# Why does the phosphorus excess of GaP follow a sinh of the logarithm of P₂ pressure?

**Question.** I hold a GaP crystal at 1400 K and vary the P₂ pressure above it. Suppose the point defects are neutral vacancies on both sublattices, and the product of their site fractions is a constant $K_s$. I would like to derive

$$[V_{\rm Ga}]-[V_{\rm P}]=2\sqrt{K_s}\,\sinh\!\left[\tfrac12\ln\frac{p_{\rm P_2}}{p^*}\right],$$

where $p^*$ is the P₂ pressure at which the crystal is exactly stoichiometric. Why is the product of the fractions constant when phosphorus enters or leaves? Where does the factor ½ come from? And what has to be small for the formula to hold?

---

**Answer.** The product is constant because removing one Ga and one P atom and rebuilding them as a new formula unit leaves the numbers of atoms unchanged. The ½ comes from the two atoms in P₂. Given the premises below, the sinh law is the limit of small vacancy fractions, and the same model also yields a closed form without that limit.

## Premises and conventions

1. The crystal has $N$ Ga sites and $N$ P sites. Of these, $n_{\rm Ga}$ and $n_{\rm P}$ are vacant. There are no antisites or interstitials.
2. Brackets denote site fractions, each referred to its own sublattice:
$$a\equiv[V_{\rm Ga}]=\frac{n_{\rm Ga}}{N},\qquad b\equiv[V_{\rm P}]=\frac{n_{\rm P}}{N}.$$
3. The vacancies are neutral and do not interact. They are distributed at random over their sublattices.
4. Temperature $T$ and total pressure are fixed. An inert balance gas compensates changes in the P₂ partial pressure $p$.
5. The vapour is ideal, and phosphorus in the crystal is in equilibrium with P₂. The solid remains a single phase over the pressures considered.
6. $N$, $n_{\rm Ga}$, $n_{\rm P}$ and the numbers of occupied sites are large enough for the leading Stirling formula.

The number of P atoms minus the number of Ga atoms, per formula unit of lattice sites, is

$$\delta=\frac{(N-n_{\rm P})-(N-n_{\rm Ga})}{N}=a-b .$$

A positive $\delta$ therefore means excess phosphorus. Note the sign: a vacancy on the *gallium* sublattice contributes to the *phosphorus* excess.

This $\delta$ is not the deviation of the atomic fraction from one half. That deviation is

$$\frac{1-b}{2-a-b}-\frac12=\frac{a-b}{2(2-a-b)},$$

which tends to $\delta/4$ when both vacancy fractions are small.

## Step 1: the free energy of the crystal

Let $g_0$ be the Gibbs energy per formula unit of the vacancy-free crystal. Let $g_{\rm Ga}$ and $g_{\rm P}$ be the changes in the crystal's Gibbs energy when an atom is removed from one specified site at fixed $N$. They exclude the entropy of choosing the site. The removed atom is not counted in them; its contribution enters through the chemical potential, with the same energy zero.

Because the vacancies are neutral, no Fermi energy enters $g_{\rm Ga}$ or $g_{\rm P}$. Because they do not interact, neither quantity depends on $a$ or $b$. At fixed temperature and total pressure, all three energies are constants.

The vacancies can be placed in $\binom{N}{n_{\rm Ga}}\binom{N}{n_{\rm P}}$ ways, so

$$G=Ng_0+n_{\rm Ga}g_{\rm Ga}+n_{\rm P}g_{\rm P}-k_BT\left[\ln\binom{N}{n_{\rm Ga}}+\ln\binom{N}{n_{\rm P}}\right].$$

For either sublattice, Stirling's formula gives

$$\ln\binom{N}{n}=N\ln N-n\ln n-(N-n)\ln(N-n).$$

The two derivatives needed are

$$\frac{\partial}{\partial n}\ln\binom{N}{n}=\ln\frac{N-n}{n},\qquad
\frac{\partial}{\partial N}\ln\binom{N}{n}=-\ln\!\left(1-\frac nN\right).$$

The second derivative matters because the number of lattice sites is not fixed. An arriving P atom can extend the crystal by a new pair of sites.

## Step 2: equilibrium with the phosphorus reservoir

Keep the number of Ga atoms in the crystal fixed at $N_{\rm Ga}$ and let phosphorus exchange with the gas. Then

$$N=N_{\rm Ga}+n_{\rm Ga},\qquad N_{\rm P}=N-n_{\rm P}.$$

The function to minimise is $\Phi=G-\mu_{\rm P}N_{\rm P}$, with $n_{\rm Ga}$ and $n_{\rm P}$ as independent variables.

**Vary $n_{\rm P}$.** One more P vacancy at fixed $N$ means one P atom fewer in the crystal:

$$g_{\rm P}+k_BT\ln\frac{b}{1-b}+\mu_{\rm P}=0 .$$

Hence

$$\frac{b}{1-b}=\exp\!\left[-\frac{g_{\rm P}+\mu_{\rm P}}{k_BT}\right]. \tag{1}$$

**Vary $n_{\rm Ga}$.** With the Ga atoms fixed in number, one more Ga vacancy requires one more pair of sites. Its P site is occupied by an atom from the gas. Both $N$ and $N_{\rm P}$ rise by one, so

$$g_0+k_BT\ln(1-a)+k_BT\ln(1-b)+g_{\rm Ga}+k_BT\ln\frac{a}{1-a}-\mu_{\rm P}=0 .$$

The terms in $\ln(1-a)$ cancel, leaving

$$a(1-b)=\exp\!\left[-\frac{g_0+g_{\rm Ga}-\mu_{\rm P}}{k_BT}\right]. \tag{2}$$

These stationary conditions describe a minimum. Each configurational term has the form $N f(n/N)$ with $f(x)=k_BT[x\ln x+(1-x)\ln(1-x)]$. Since $f$ is convex, $Nf(n/N)$ is jointly convex in $N$ and $n$. The remaining terms are linear, and so are the constraints.

## Step 3: why the product is constant

Multiply (1) by (2). The factors $1-b$ cancel, and so does $\mu_{\rm P}$:

$$ab=\exp\!\left[-\frac{g_0+g_{\rm Ga}+g_{\rm P}}{k_BT}\right]\equiv K_s. \tag{3}$$

The sum $G_s=g_0+g_{\rm Ga}+g_{\rm P}$ is the free energy of a Schottky pair without its configurational entropy. One atom is removed from each sublattice, and the two atoms form an additional formula unit of crystal. Nothing is exchanged with the gas in that process, which is why $\mu_{\rm P}$ drops out.

Equation (3) did not require small vacancy fractions. In this model, the product of the site fractions themselves is constant at fixed temperature and total pressure.

## Step 4: put in the P₂ pressure

For the exchange $\tfrac12{\rm P_2(gas)}\rightleftharpoons{\rm P(crystal)}$, equilibrium requires

$$\mu_{\rm P}=\tfrac12\mu_{\rm P_2}
=\tfrac12\mu^\circ+\tfrac12k_BT\ln\frac{p}{p^\circ},$$

where $p^\circ$ is the reference pressure and $\mu^\circ$ is the chemical potential of P₂ at $p^\circ$ and $T$. Substitution into (1) and (2) gives

$$\frac{b}{1-b}\propto p^{-1/2},\qquad a(1-b)\propto p^{1/2}. \tag{4}$$

This is the source of the ½ in the question.

Now define the stoichiometric point. There $a=b$, and (3) fixes the common value:

$$a=b=s,\qquad s\equiv\sqrt{K_s}<1 .$$

Call the corresponding dimer pressure $p^*$ and write $r=p/p^*$. The first relation in (4), normalised at this point, becomes

$$\frac{b}{1-b}=\frac{s}{1-s}\,\frac1{\sqrt r}. \tag{5}$$

The value of $p^*$ follows from (1) with $b=s$:

$$\frac{p^*}{p^\circ}=\left(\frac{1-s}{s}\right)^2
\exp\!\left[-\frac{2g_{\rm P}+\mu^\circ}{k_BT}\right].$$

Thus $p^*$ is a property of the crystal and the P₂ reference state at the chosen temperature and total pressure. It is not a freely chosen standard pressure.

## Step 5: solve for both vacancy fractions

Invert (5) and add one to both sides:

$$\frac1b=1+\frac{1-s}{s}\sqrt r=\frac{s+(1-s)\sqrt r}{s}.$$

With the abbreviation

$$q=s+(1-s)\sqrt r,$$

equations (5) and (3) yield

$$b=\frac sq,\qquad a=\frac{s^2}{b}=sq .$$

The condition $a<1$ restricts this solution to $q<1/s$. The excess is

$$\delta=s\left(q-\frac1q\right)=2\sqrt{K_s}\,\sinh(\ln q). \tag{6}$$

This is the closed form for the stated model before the vacancy fractions are taken to be small. Since $q$ increases with $p$, and $q-1/q$ increases with $q$, the excess crosses zero once. The stoichiometric pressure is therefore unique.

## Step 6: the small-vacancy limit

Rewrite $q$ as

$$q=\sqrt r\left[1+s\left(\frac1{\sqrt r}-1\right)\right]. \tag{7}$$

At fixed $r$, the bracket tends to one as $s\to0$. Thus $q\to\sqrt r$, and (6) becomes, to leading order in $s$,

$$\boxed{[V_{\rm Ga}]-[V_{\rm P}]
=2\sqrt{K_s}\,\sinh\!\left[\frac12\ln\frac{p_{\rm P_2}}{p^*}\right].} \tag{8}$$

The separate fractions in the same limit are

$$[V_{\rm Ga}]=\sqrt{K_s}\sqrt{\frac p{p^*}},\qquad
[V_{\rm P}]=\sqrt{K_s}\sqrt{\frac{p^*}{p}} .$$

Equation (7) also answers what must be small: both $s$ and $s/\sqrt r$. The first is the vacancy fraction at stoichiometry, and the second is the P-vacancy fraction at the pressure of interest.

## What the formula says

**Reciprocal pressures give opposite excesses.** Replacing $p/p^*$ by $p^*/p$ changes the sign of the logarithm, and sinh is odd. The symmetry is in the logarithm of pressure, not in pressure itself.

**Near stoichiometry the response is logarithmic.** For $|\ln(p/p^*)|\ll1$,

$$\delta\simeq\sqrt{K_s}\,\ln\frac p{p^*}.$$

More generally,

$$\frac{d\delta}{d\ln p}
=\sqrt{K_s}\cosh\!\left[\frac12\ln\frac p{p^*}\right].$$

This slope is smallest at $p^*$, so a given small fractional pressure error shifts the composition least there.

**Stoichiometric does not mean vacancy-free.** The sum of the two fractions is

$$[V_{\rm Ga}]+[V_{\rm P}]
=2\sqrt{K_s}\cosh\!\left[\frac12\ln\frac p{p^*}\right].$$

Its minimum is $2\sqrt{K_s}$, reached at $p=p^*$. The difference vanishes at that pressure, but the vacancies remain.

**The formula can be inverted.** A desired excess $\delta$ requires

$$p=p^*\exp\!\left[2\,\operatorname{asinh}\!\left(\frac{\delta}{2\sqrt{K_s}}\right)\right]. \tag{9}$$

## Numerical illustration: a GaP model at 1400 K

Take an assumed Schottky free energy $G_s=$ 3.5 eV at this temperature and an assumed stoichiometric dimer pressure $p^*=$ 10000 Pa. The results below belong to this model; they are not measured defect concentrations of GaP. Equation (3) gives

$$K_s=e^{-G_s/(k_BT)},$$

with the value $K_s=$ 2.52 × 10⁻¹³, and hence $\sqrt{K_s}=$ 5.02 × 10⁻⁷.

Equation (8) and the separate fractions then give:

| P₂ pressure (Pa) | $[V_{\rm Ga}]$ | $[V_{\rm P}]$ | P excess $\delta$ |
|---:|---:|---:|---:|
| 400 | 1.00 × 10⁻⁷ | 2.51 × 10⁻⁶ | −2.41 × 10⁻⁶ |
| 2500 | 2.51 × 10⁻⁷ | 1.00 × 10⁻⁶ | −7.52 × 10⁻⁷ |
| 10000 | 5.02 × 10⁻⁷ | 5.02 × 10⁻⁷ | 0 |
| 40000 | 1.00 × 10⁻⁶ | 2.51 × 10⁻⁷ | 7.52 × 10⁻⁷ |
| 250000 | 2.51 × 10⁻⁶ | 1.00 × 10⁻⁷ | 2.41 × 10⁻⁶ |

The first and last pressures are reciprocal about $p^*$, as are the second and fourth. Their excesses are equal in magnitude and opposite in sign.

How do the two vacancy fractions combine into a sinh? The plot shows $\delta$ from (8) as the sum of $[V_{\rm Ga}]$ and $-[V_{\rm P}]$ against the P₂ pressure on a logarithmic axis, with $T=$ 1400 K, $G_s=$ 3.5 eV and $p^*=$ 10000 Pa held fixed. The excess crosses zero at $p^*$, where the two contributions cancel, and approaches $[V_{\rm Ga}]$ towards high pressure and $-[V_{\rm P}]$ towards low pressure.

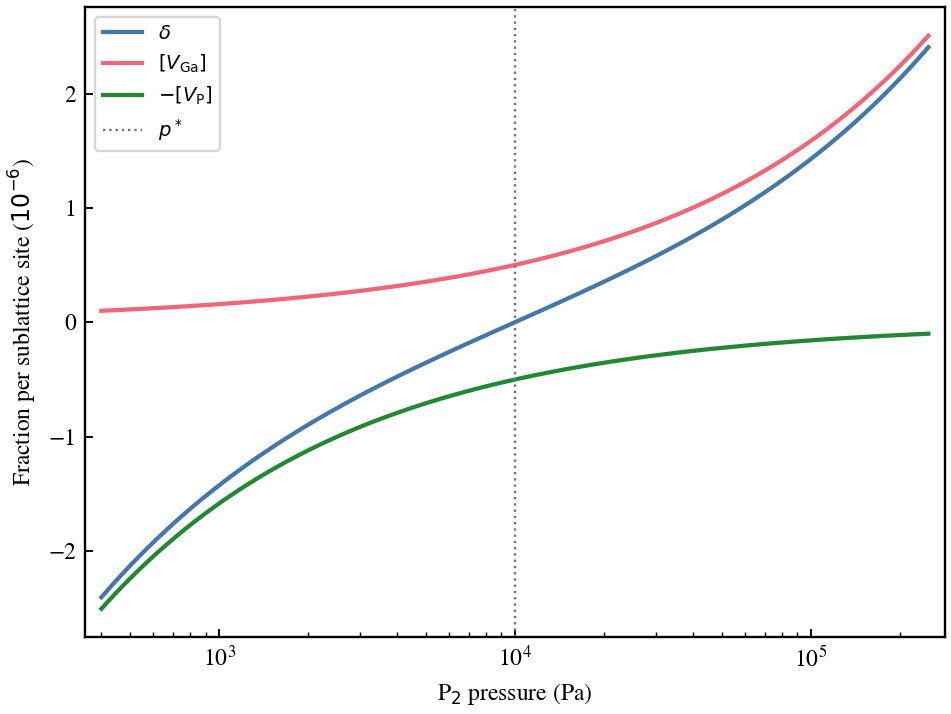

To express the last entry per volume, assume a density of 2.5 × 10²² formula units per cm³. The crystal then contains 6.02 × 10¹⁶ more P atoms than Ga atoms per cm³.

The small-vacancy step can be checked at the lowest pressure, where $s/\sqrt r$ is largest in the table. The correction $s(1/\sqrt r-1)$ in (7) is 2.01 × 10⁻⁶ there, so replacing $q$ by $\sqrt r$ is justified for these inputs.

Finally, suppose the magnitude of the excess must not exceed 10⁻⁶ per formula unit. Equation (9), evaluated for both signs, gives the permitted pressure window:

$$p^*e^{-u}\le p_{\rm P_2}\le p^*e^{u},\qquad
u=2\,\operatorname{asinh}\!\left(\frac{|\delta|_{\max}}{2\sqrt{K_s}}\right).$$

In this model the window extends from 1720 Pa to 5.80 × 10⁴ Pa. The three middle rows of the table lie inside it, and the two outer rows lie outside.